# Free-air ball diameter from melted tail length

## Statement

A free-air ball is the bead formed by melting the end of a bonding wire while that end is held clear of any surface. Let a length $L$ of wire of diameter $d$ melt fully, lose no mass, and freeze into a complete sphere with the density of the wire. The diameter of the ball is then

$$
D=\left(\frac{3}{2}\,d^{2}L\right)^{1/3}. \tag{1}
$$

Equivalent forms give the ratio of ball to wire diameter, and the length that must be melted for a prescribed ball:

$$
\frac{D}{d}=\left(\frac{3L}{2d}\right)^{1/3},\qquad L=\frac{2D^{3}}{3d^{2}}. \tag{2}
$$

Equation (1) disregards the overlap of the sphere with the wire neck. If the ball is instead a sphere cut off by the flat end of the unmelted wire, its diameter $D_a$ is larger than $D$. For $L\ge d/3$ the relative difference obeys

$$
0<\frac{D_a-D}{D}<\frac{4^{1/3}}{12}\left(\frac{d}{D}\right)^{4}, \tag{3}
$$

and for $d/D\to0$ it has the expansion

$$
\frac{D_a-D}{D}=\frac{1}{16}\left(\frac{d}{D}\right)^{4}+\frac{1}{48}\left(\frac{d}{D}\right)^{6}+O\!\left(\frac{d^{8}}{D^{8}}\right). \tag{4}
$$

## Premises and conventions

The lengths $d$, $L$, $D$ and $D_a$ refer to one temperature $T_0$, the wire being measured before melting and the ball after cooling. The wire is drawn pointing downward, which fixes the meaning of "above" and "below".

1. **Wire.** The tail is a solid circular cylinder with a flat tip and uniform density $\rho_w$. A length $L$, counted from the tip, melts fully, and the rest of the wire keeps its shape. If part of the protruding tail stays solid, $L$ means the melted part.
2. **Mass.** All the melted metal gathers in one drop. None evaporates or is ejected, and no matter is taken up from the gas.
3. **Liquid shape.** The melt is incompressible, has uniform density and has a uniform surface tension $\gamma>0$. Before freezing it comes to rest in the shape of least surface energy. Gravity, gas flow and electromagnetic forces are left out of the model.
4. **Freezing.** Freezing and cooling may change the size of the drop, but a spherical surface stays spherical. The ball contains no voids, and its density $\rho_b$ at $T_0$ equals $\rho_w$.
5. **Neck.** The contact with the wire is disregarded, so that the whole boundary of the drop is free surface.

Equations (1) and (2) rest on premises 1 to 5. For (3) and (4), premise 5 is replaced by the following.

**Attached-ball premise.** The unmelted wire ends in a flat disc perpendicular to its axis. The melt covers this disc and lies below its plane. The free surface is pinned to the rim of the disc, both in the liquid state and after cooling.

## Proof for the complete sphere

### Step 1: mass of the tail

The tail has cross-section $\pi d^2/4$. Its volume and mass are therefore

$$
V=\frac{\pi}{4}d^{2}L,\qquad m=\rho_w V. \tag{5}
$$

### Step 2: shape of the drop

By premise 2 the drop has mass $m$. With liquid density $\rho_\ell$ its volume is $V_\ell=m/\rho_\ell$, which by premise 3 does not depend on its shape. Its surface energy is $\gamma A$, where $A$ is its area. Since $\gamma$ is uniform and positive, least energy means least area at fixed volume.

The isoperimetric theorem states that a bounded body of volume $V_\ell$ with a piecewise smooth boundary of area $A$ satisfies

$$
A^{3}\ge 36\pi V_\ell^{2}, \tag{6}
$$

with equality for a sphere and for no other shape. The drop is therefore a sphere, whatever the value of $\gamma$. By premise 4 the cooled ball is a sphere as well.

### Step 3: volume of the ball

Let $z$ be the height above the lowest point of a sphere of diameter $D$. The centre lies at $z=D/2$, so by the theorem of Pythagoras the horizontal section at height $z$ has a radius $r$ given by

$$
r^{2}=\left(\frac{D}{2}\right)^{2}-\left(z-\frac{D}{2}\right)^{2}=z(D-z). \tag{7}
$$

Adding the sections gives the volume of the ball,

$$
V_b=\int_0^{D}\pi z(D-z)\,dz=\pi\left(\frac{D^{3}}{2}-\frac{D^{3}}{3}\right)=\frac{\pi}{6}D^{3}. \tag{8}
$$

### Step 4: mass balance

Tail, drop and ball have the same mass, so $\rho_wV=\rho_\ell V_\ell=\rho_bV_b$. The liquid density drops out between the first and last members, which leaves

$$
\rho_w\,\frac{\pi}{4}d^{2}L=\rho_b\,\frac{\pi}{6}D^{3}. \tag{9}
$$

With $\rho_b=\rho_w$ this becomes $D^3=\tfrac32 d^2L$. Its positive root is (1). Dividing that root by $d$, or solving for $L$, gives (2). Neither the surface tension nor any density remains in the result.

## Proof for the attached ball

### Step 5: geometry of the cut sphere

Write $a=d/2$ for the wire radius. Consider a sphere of diameter $D_a$ that passes through the rim of the disc, and let $h$ be the height of the disc above the lowest point of the sphere. Equation (7), with diameter $D_a$ and with $r=a$ at $z=h$, gives $a^2=h(D_a-h)$. Hence

$$
D_a=h+c,\qquad c=\frac{a^{2}}{h}, \tag{10}
$$

where $c$ is the height of the cap missing above the plane of the disc. The volume below the plane is

$$
\int_0^{h}\pi z(D_a-z)\,dz=\pi\left(\frac{D_ah^{2}}{2}-\frac{h^{3}}{3}\right)=\frac{\pi}{6}\left(h^{3}+3a^{2}h\right). \tag{11}
$$

This volume rises strictly from zero to infinity with $h$. For a given rim there is thus one such cut sphere for each volume.

### Step 6: the cut sphere has least area

Take any drop allowed by the attached-ball premise, with free area $A$. Compare it with the cut sphere of the same volume and rim, whose free area is $A_a$. The disc is common to both and contributes the same interface energy, so the free areas decide which has the lower energy.

Complete both bodies by placing on the disc the missing cap of the cut sphere, whose curved area is $A_c$. The completed bodies have equal volumes, and one of them is a sphere. The isoperimetric theorem gives $A+A_c\ge A_a+A_c$, so $A\ge A_a$, with equality when the drop is the cut sphere itself. The liquid therefore takes this form, and by premise 4 and the pinning of the rim the cooled ball is again a cut sphere.

### Step 7: height and diameter

Since $\rho_b=\rho_w$, the volume (11) of the cooled ball equals the tail volume (5). With $D$ still defined by (1),

$$
h^{3}+3a^{2}h=6a^{2}L=D^{3}. \tag{12}
$$

Substitute $h=2a\sinh u$. The identity $\sinh 3u=4\sinh^3u+3\sinh u$ turns the left side into $2a^3\sinh 3u$, so that $\sinh 3u=3L/a=6L/d$. Therefore

$$
h=d\,\sinh\!\left[\frac13\operatorname{arsinh}\frac{6L}{d}\right],\qquad D_a=h+\frac{d^{2}}{4h}. \tag{13}
$$

By (12), the hemisphere $h=a$ corresponds to $L=d/3$. For $L\ge d/3$ we have $h\ge a\ge c$. The equator then belongs to the ball, and $D_a$ is its greatest width.

### Step 8: bound on the overlap correction

Cubing (10) and subtracting (12) gives

$$
D_a^{3}-D^{3}=\frac{3a^{4}}{h}+\frac{a^{6}}{h^{3}}. \tag{14}
$$

The right side is positive, so $D_a>D$. It follows that

$$
D_a^3-D^3=(D_a-D)\left(D_a^2+D_aD+D^2\right)>3D^2(D_a-D).
$$

For $h\ge a$ the right side of (14) is at most $4a^4/h$. Under the same condition (12) gives $D^3\le4h^3$, that is, $1/h\le4^{1/3}/D$. Combining the three inequalities,

$$
\frac{D_a-D}{D}<\frac{4a^{4}}{3hD^{3}}\le\frac{4^{4/3}}{3}\left(\frac{a}{D}\right)^{4}.
$$

Putting $a=d/2$ yields (3).

### Step 9: expansion for a long tail

Set $x=a/D$ and $y=h/D$. Equation (12) reads $y^3+3x^2y=1$. At $x=0$ its root is $y=1$, and implicit differentiation with respect to $x^2$ gives $y=1-x^2+O(x^4)$. Dividing (14) by $D^3$ and inserting this root,

$$
\left(\frac{D_a}{D}\right)^{3}=1+\frac{3x^{4}}{y}+\frac{x^{6}}{y^{3}}=1+3x^{4}+4x^{6}+O(x^{8}).
$$

The binomial series for the cube root gives $D_a/D=1+x^4+\tfrac43x^6+O(x^8)$. With $x=d/(2D)$ this is (4).

## Consequences for the complete sphere

**Changes of wire and tail.** If $d$ and $L$ are changed to $d'$ and $L'$, equation (1) gives

$$
\frac{D'}{D}=\left(\frac{d'}{d}\right)^{2/3}\left(\frac{L'}{L}\right)^{1/3}. \tag{15}
$$

Doubling the ball diameter on a given wire thus takes eight times the melted length. To first order in small changes,

$$
\frac{\delta D}{D}=\frac23\,\frac{\delta d}{d}+\frac13\,\frac{\delta L}{L}. \tag{16}
$$

Because $D$ increases with both $d$ and $L$, its extremes over a tolerance range occur when both are at their lower limits or both at their upper limits.

**Ball at another temperature.** Let the solid expand isotropically, with a constant linear coefficient $\alpha$ defined as the temperature derivative of the logarithm of length. At a temperature $T_1$ at which the ball is solid, its density is $\rho_w e^{-3\alpha(T_1-T_0)}$. Inserting this density for $\rho_b$ in (9) gives

$$
D(T_1)=D\,e^{\alpha(T_1-T_0)}. \tag{17}
$$

## Numerical illustration

A gold wire of diameter 25 µm has a tail of 500 µm that melts fully, both lengths being given at 293 K. By (5) the melted volume is 2.45 × 10⁵ µm³. Equation (1) gives a free-air ball diameter of **77.7 µm**, which is 3.11 times the wire diameter.

For the attached ball, (13) gives a height of 75.67 µm and a diameter of 77.73 µm, against 77.68 µm for the complete sphere. The overlap adds 0.054 µm, or 0.0694 %. The two terms of (4) give 0.0694 %, and the upper bound (3) is 0.142 %.

Step 7 gives the diameter $D_a$ and height $h$ of the attached ball for any melted length, and the plot compares them with the diameter $D$ of the complete sphere for $d$ = 25 µm, with $L$ on a logarithmic axis. At the left edge, $L\approx d/3$, the attached ball is a hemisphere as wide as the wire, and $D_a$ exceeds $D$ by about 26 %. As the tail lengthens, $D_a$ quickly merges with the cube-root law (1), while $h$ approaches it more slowly from below.

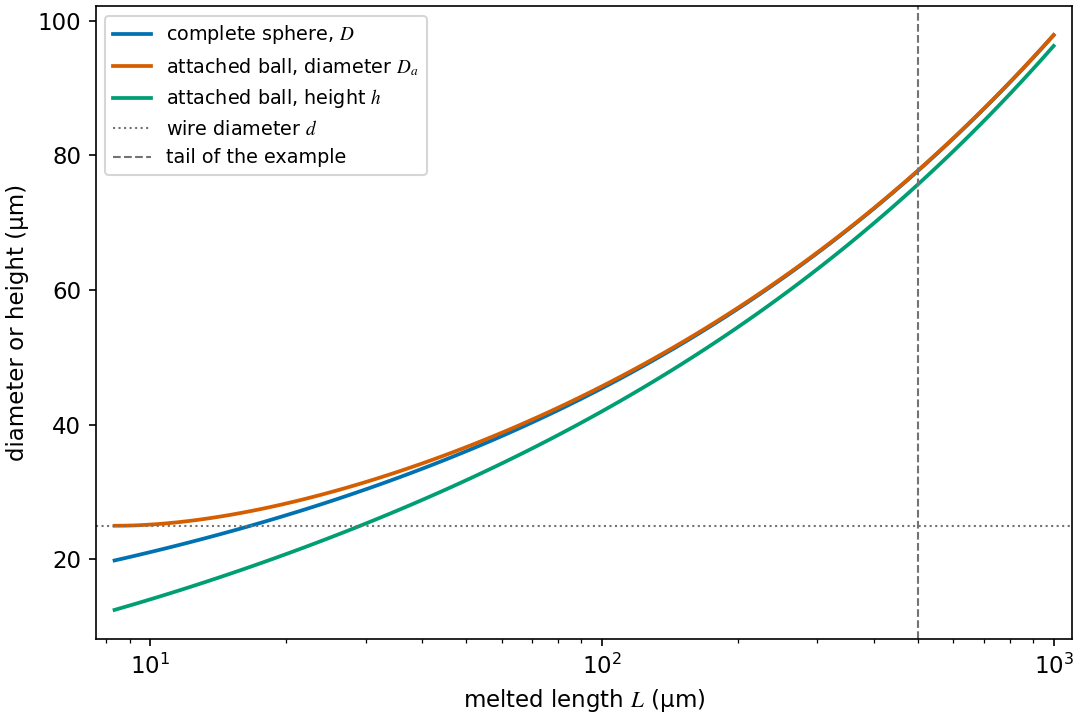

The compiled linear expansion coefficient of gold at 293 K is 14.2 ppm/K (Kaye and Laby Online, NPL). Assume, as a premise of the model, that it keeps this value up to 423 K. By (17) the model ball is then larger at that temperature by 0.14 µm.

Finally, let the wire diameter have a tolerance of ±2 % and the melted length one of ±5 %. Equation (16) gives a first-order spread in ball diameter of ±3.0 %, and (15) places the diameter between 75.3 µm and 80.0 µm. For these tolerances, each limit lies more than ten times as far from the nominal 77.7 µm as either the overlap correction or the thermal increment.